# Uniform dilation of Hooke's atom in the co-moving frame

## Problem

Two electrons in a spin singlet occupy a spherical quantum dot in a model semiconductor. Assume an isotropic effective mass $m$ of 0.2 electron masses and a relative permittivity $\varepsilon_r$ of 12. All numerical results belong to this model. In SI units and without a magnetic field,

$$H=\sum_{k=1}^{2}\left[-\frac{\hbar^2\nabla_k^2}{2m}+U(\mathbf x_k,t)\right]+\frac{\kappa}{|\mathbf x_1-\mathbf x_2|},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}.$$

Define the length $a=\hbar^2/(m\kappa)$, the energy $E_*=\kappa/a$ and the radius $r=|\mathbf x|$. Until $t=0$ the trap is $U=m\omega^2r^2/2$, which makes the dot a Hooke's atom. With the assumed value $\hbar\omega=E_*/2$, its ground state has energy $2E_*$ and wave function

$$\psi_0\propto\left(1+\frac{|\mathbf x_1-\mathbf x_2|}{2a}\right)\exp\left(-\frac{r_1^2+r_2^2}{4a^2}\right).$$

Starting from this state, a central potential $U(r,t)$ dilates the electron cloud uniformly: the fluid element initially at $\boldsymbol\xi$ moves to $\mathbf x=b(t)\boldsymbol\xi$. The factor $b$ rises smoothly from 1 to $b_f$ = 1.25 in a time $\tau$, with $\dot b=\ddot b=0$ at both ends.

1. Transform to the frame that moves with the electrons, and show that the stress is a functional of the deformation and the initial state.
2. For $\tau\to0$, find the volume integral of the trace of the stress at the start and at the end of the ramp.
3. In the same limit, find $\partial U/\partial r$ at the end of the ramp for the elements with $\xi=a$, $2a$ and $3a$. Is the trap still parabolic?

Take as premises that the flow map is smooth and invertible, that the co-moving equations have a unique solution, and that this solution stays smooth during the ramp, uniformly in $\tau$ as $\tau\to0$, in the following sense: the time derivative of the co-moving wave function ($\Phi$ in Step 3) is bounded in norm, and the mean forces per electron are smooth functions of position.

## Solution

### Step 1: The co-moving Hamiltonian

Let $n$ be the density, $\mathbf j$ the particle current and $\mathbf v=\mathbf j/n$. The trajectories obey $\dot{\mathbf x}=\mathbf v(\mathbf x,t)$ with $\mathbf x(\boldsymbol\xi,0)=\boldsymbol\xi$. With $\partial_i=\partial/\partial\xi^i$, the deformation is described by the metric

$$g_{ij}=\partial_i\mathbf x\cdot\partial_j\mathbf x.$$

Its inverse is $g^{ij}$, its determinant is $g$, and $d^3x=\sqrt g\,d^3\xi$. Repeated indices $i,j$ are summed. Define

$$\tilde\psi=\prod_k\left[g^{1/4}(\boldsymbol\xi_k,t)\,e^{-iS(\boldsymbol\xi_k,t)/\hbar}\right]\psi\big(\mathbf x(\boldsymbol\xi_1,t),\mathbf x(\boldsymbol\xi_2,t),t\big).$$

The factors $g^{1/4}$ normalize $\tilde\psi$ with the plain measure $d^3\xi_1d^3\xi_2$. Write $p_i=-i\hbar\partial_i$, $v_i=\dot{\mathbf x}\cdot\partial_i\mathbf x$ and $v^i=g^{ij}v_j$. For each electron, the transformation has three effects:

- The Laplacian becomes $g^{-1/2}\partial_i\sqrt g\,g^{ij}\partial_j$.
- The time derivative at fixed $\boldsymbol\xi$, together with $\partial_t\ln\sqrt g=\nabla\cdot\mathbf v$, adds $-(v^ip_i+p_iv^i)/2$ to the Hamiltonian. Completing the square replaces $p_i$ by $p_i-mv_i$ and $U$ by $U-m\dot{\mathbf x}^2/2$.
- The phase adds $\partial_iS$ to $p_i$ and $\dot S$ to the potential.

Choosing $\dot S=m\dot{\mathbf x}^2/2-U$, with $S=0$ at $t=0$, cancels the scalar potential. Then $i\hbar\,\partial_t\tilde\psi=\tilde H\tilde\psi$, with

$$\tilde H=\sum_k\left[g^{-1/4}(p_i-\mathcal A_i)\frac{\sqrt g\,g^{ij}}{2m}(p_j-\mathcal A_j)g^{-1/4}\right]_k+\frac{\kappa}{\ell_{12}},\tag{1}$$

where $\mathcal A_i=mv_i-\partial_iS$. The length $\ell_{12}$ is the geodesic distance between $\boldsymbol\xi_1$ and $\boldsymbol\xi_2$ in the metric $g_{ij}$, because the map preserves path lengths and so turns straight lines into geodesics.

### Step 2: The deformation functional

The co-moving density is $\tilde n=\sqrt g\,n$. The co-moving current is $\tilde j^i=\sqrt g\,(j^i-nv^i)$, which vanishes by the definition of $\mathbf v$. Continuity then keeps $\tilde n$ equal to the initial density $n_0(\boldsymbol\xi)$. The current that belongs to (1) is

$$\tilde j^i=\frac{g^{ij}}{m}\left[2\hbar\,\mathrm{Im}\int\tilde\psi^*\partial_j\tilde\psi\,d^3\xi_2-n_0\mathcal A_j\right],$$

where the derivative acts on $\boldsymbol\xi_1=\boldsymbol\xi$. Setting it to zero fixes the vector potential:

$$\mathcal A_i=\frac{2\hbar}{n_0}\,\mathrm{Im}\int\tilde\psi^*\partial_i\tilde\psi\,d^3\xi_2.\tag{2}$$

The stress is defined through the energy change under a strain increment $\delta g_{ij}/2$, at fixed $\tilde\psi$ and $\mathcal A_i$, with an outward pressure counted as positive:

$$P^{ij}=-\frac{2}{\sqrt g}\left\langle\tilde\psi\left|\frac{\delta\tilde H}{\delta g_{ij}}\right|\tilde\psi\right\rangle.\tag{3}$$

Equations (1) and (2) form a closed system in which $U$ does not appear. By the uniqueness premise, the history of $g_{ij}$ and the initial state determine $\tilde\psi$, and therefore $P^{ij}$. For a given mass and interaction, $P^{ij}[g,\psi_0]$ is thus universal: it is the same functional for every trap.

### Step 3: Uniform dilation

For $\mathbf x=b\boldsymbol\xi$,

$$g_{ij}=b^2\delta_{ij},\qquad\sqrt g=b^3,\qquad\ell_{12}=b\,\xi_{12},$$

with $\xi_{12}=|\boldsymbol\xi_1-\boldsymbol\xi_2|$. The vector potential is a gradient, $\mathcal A_i=-\partial_i\chi$ with $\chi=S-mb\dot b\,\xi^2/2$. Substituting $\tilde\psi=\Phi\prod_ke^{-i\chi(\boldsymbol\xi_k,t)/\hbar}$ trades it for the scalar potential $u=-\dot\chi$:

$$i\hbar\,\partial_t\Phi=\left[\sum_k\left(\frac{\mathbf p_k^2}{2mb^2}+u(\xi_k,t)\right)+\frac{\kappa}{b\,\xi_{12}}\right]\Phi,\qquad u=U(b\xi,t)+\tfrac12mb\ddot b\,\xi^2.\tag{4}$$

The current of $\Phi$ stays zero, so by Ehrenfest's theorem for the momentum density the forces balance at each point. They are radial by symmetry, and each carries the power of $b$ of its term in (4):

$$\frac{\partial u}{\partial\xi}=\frac{K(\xi)}{b^2}+\frac{F(\xi)}{b}.\tag{5}$$

Here $K$ and $F$ are the mean forces per electron at $\xi$ that $\sum_k\mathbf p_k^2/2m$ and $\kappa/\xi_{12}$ produce in the state $\Phi$.

With $u$ fixed by (5), the evolution of $\Phi$ involves $b$ but neither $\dot b$ nor $\ddot b$. By the smoothness premise $\partial_t\Phi$ stays bounded in norm, so $\Phi\to\psi_0$ in norm throughout the ramp as $\tau\to0$.

### Step 4: The integrated stress

In this limit $\langle\tilde H\rangle=T_0/b^2+W_0/b$, where $T_0$ and $W_0$ are the kinetic and Coulomb energies of $\psi_0$. Inserting $\delta g_{ij}=2g_{ij}\,\delta b/b$ in (3) gives

$$\Pi(b)\equiv\int\sqrt g\,g_{ij}P^{ij}\,d^3\xi=-b\frac{\partial\langle\tilde H\rangle}{\partial b}=\frac{2T_0}{b^2}+\frac{W_0}{b}.\tag{6}$$

With $s=\xi_{12}/a$, the relative-motion factor of $\psi_0$ is $(1+s/2)e^{-s^2/8}$. Hence

$$W_0=E_*\frac{\int_0^\infty s\,(1+s/2)^2e^{-s^2/4}ds}{\int_0^\infty s^2(1+s/2)^2e^{-s^2/4}ds}=\frac{4+2\sqrt\pi}{8+5\sqrt\pi}\,E_*.$$

Let $V_0$ be the initial trap energy. The virial theorem $2T_0+W_0=2V_0$ and the total energy $T_0+V_0+W_0=2E_*$ give $T_0=E_*-3W_0/4$.

The data yield $a$ = 3.18 nm, $E_*$ = 37.8 meV, $W_0$ = 16.9 meV and $T_0$ = 25.1 meV. Equation (6) then gives:

| State | Kinetic part (meV) | Coulomb part (meV) | $\Pi$ (meV) |
|---|---|---|---|
| At the start of the ramp | 50.22 | 16.91 | **67.13** |
| At the end of the ramp | 32.14 | 13.53 | **45.67** |

### Step 5: The trap that drives the dilation

The initial equilibrium is (5) with $b=1$, so $K=m\omega^2\xi-F$. Differentiating the definition of $u$ gives $\partial u/\partial\xi=b\,\partial U/\partial r+mb\ddot b\,\xi$. Combining these with (5),

$$\left.\frac{\partial U}{\partial r}\right|_{r=b\xi}=\frac{m\omega^2\xi+(b-1)F(\xi)}{b^3}-m\ddot b\,\xi.\tag{7}$$

To find $F$, put $z=\xi/a$ and let $\mu$ be the cosine of the angle between $\boldsymbol\xi_1$ and $\boldsymbol\xi_1-\boldsymbol\xi_2$. At fixed $z$, $|\psi_0|^2$ is proportional to $w(s)e^{zs\mu}$, with $w=(1+s/2)^2e^{-s^2/2}$. The radial Coulomb force is $(E_*/a)\,\mu/s^2$. Averaging with the volume element $s^2ds\,d\mu$ gives

$$F=\frac{E_*}{a}\,\frac{\int_0^\infty w(s)\,i_1(zs)\,ds}{\int_0^\infty s^2w(s)\,i_0(zs)\,ds},$$

where $i_0(y)=\sinh y/y$ and $i_1(y)=(y\cosh y-\sinh y)/y^2$.

The scales are $E_*/a$ = 11.9 meV/nm and $m\omega^2$ = 0.937 meV/nm². Numerical integration and (7), with $b=b_f$ and $\ddot b=0$, give:

| $\xi/a$ | $r$ (nm) | $F$ (meV/nm) | $\partial U/\partial r$ (meV/nm) | $r^{-1}\partial U/\partial r$ (meV/nm²) |
|---|---|---|---|---|
| 1 | 3.97 | 1.84 | **1.76** | 0.443 |
| 2 | 7.94 | 1.63 | **3.26** | 0.410 |
| 3 | 11.9 | 1.01 | **4.70** | 0.395 |

A parabolic trap would make the last column constant, and the first term of (7) alone gives $m\omega^2/b_f^4$ = 0.384 meV/nm². The entries exceed this value and fall with radius, so **the trap is no longer parabolic**. The extra force $(b-1)F/b^3$ arises because the kinetic and Coulomb terms of (4) scale with different powers of $b$.

The ratio $r^{-1}\partial U/\partial r$ is largest at the center of the dot and falls toward the parabolic value of 0.384 meV/nm² far from it. The curve follows from (7) at the end of the ramp, with $b_f$ = 1.25 and $\tau\to0$, and the points are the three entries of the table. The gap between the curve and the horizontal line is the Coulomb term $(b_f-1)F/(b_f^3r)$.

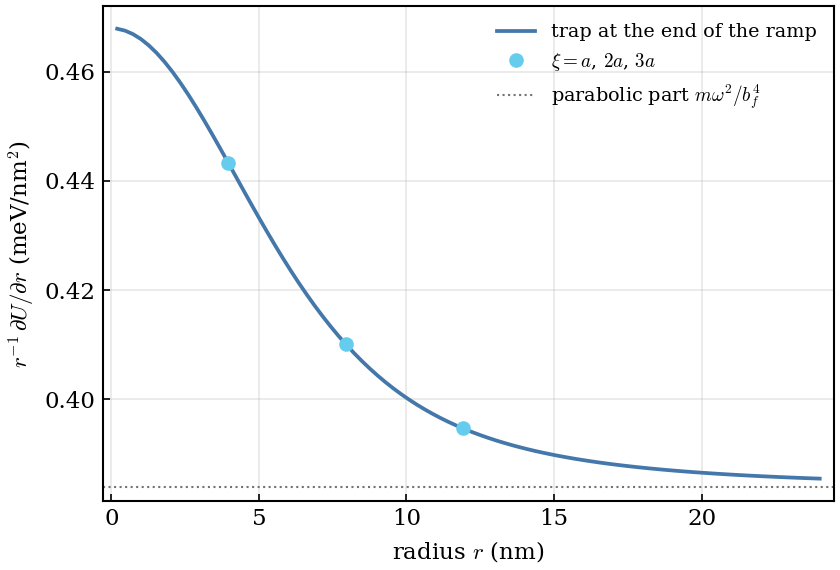

### Check

The Coulomb energy is homogeneous of degree $-1$ in the coordinates, so $\int n_0\,\xi F\,d^3\xi=W_0$. Also, $\int n_0\,m\omega^2\xi^2d^3\xi=2V_0=2T_0+W_0$. For $\ddot b=0$, equation (7) therefore gives

$$\int n_0\,r\,\frac{\partial U}{\partial r}\,d^3\xi=\frac{2T_0+W_0+(b-1)W_0}{b^2}=\Pi(b).$$

At the end of the ramp, the virial of the trap force equals the integrated stress of 45.67 meV obtained from the deformation functional.